In a transistor film, the gate sets the total charge, but traps decide how much of it moves. Take a film whose charge sits mostly in an exponential tail of traps with characteristic temperature $T_t$, at a temperature $T<T_t$. When the gate bends the bands by a potential $\psi$ at the surface, the trapped density grows as $e^{q\psi/kT_t}$ and the free density as $e^{q\psi/kT}$, with $q$ the elementary charge and $k$ Boltzmann's constant.

Poisson's equation makes the squared surface field proportional to the trapped density, so the induced charge is $Q\propto e^{q\psi/2kT_t}$. Integrating the free density over the layer gives the free charge $Q_f\propto e^{q\psi/kT}/Q$. The effective mobility $\mu$ follows the free share:

$$\mu\propto \frac{Q_f}{Q}\propto \frac{e^{q\psi/kT}}{Q^2}\propto Q^{\,2(T_t/T-1)}$$

A broader tail therefore means a steeper rise. At 250 K the exponents are 1.12, 2.16 and 3.6 for films A, B and C.

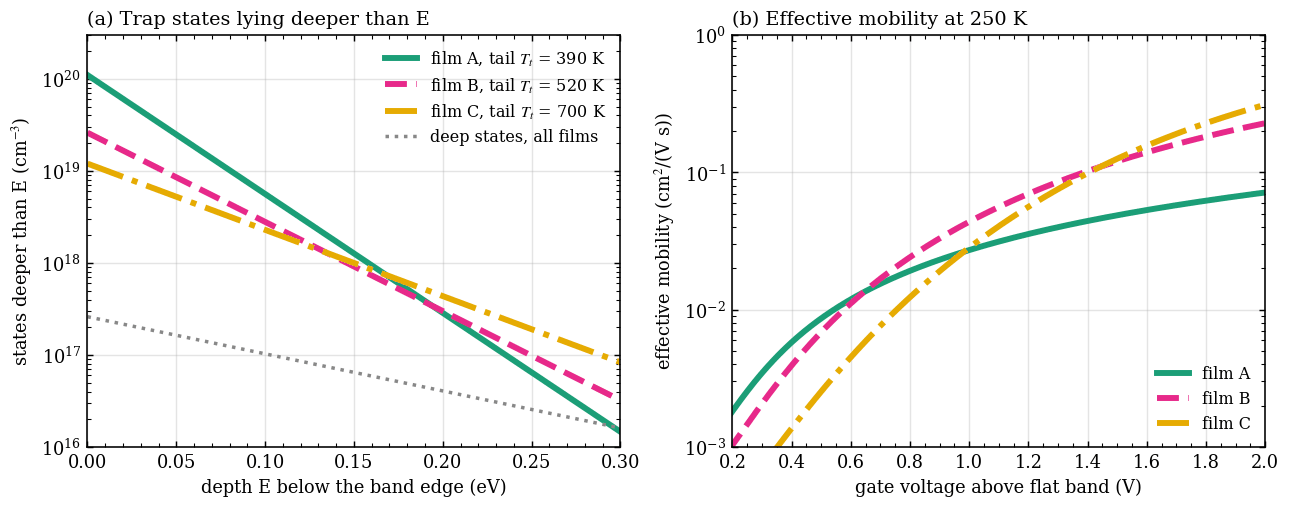

These curves come from a full model calculation with values typical of an organic semiconductor, including deep traps and free charge. Between 1 and 2 V in panel (b), $Q$ grows about 2.25-fold in each film. The power law then predicts mobility gains of 2.5, 5.8 and 19. Film A's curve gives about 2.6, and the two ends of B's dashed curve give a gain slightly under its prediction. C manages only about 11, mainly because its free electrons no longer add negligibly to the charge, as the derivation assumed.

The choice of film follows the uppermost curve in (b), which changes colour twice. Panel (a) shows why: raising the gate voltage moves the Fermi level from right to left, from depths where A has the fewest tail states towards those where C has the fewest. A suits the weakest drive and C the strongest. At 1 V those two tie, and B beats both by roughly half.

Run time: the calculation behind this took 0.03 s on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
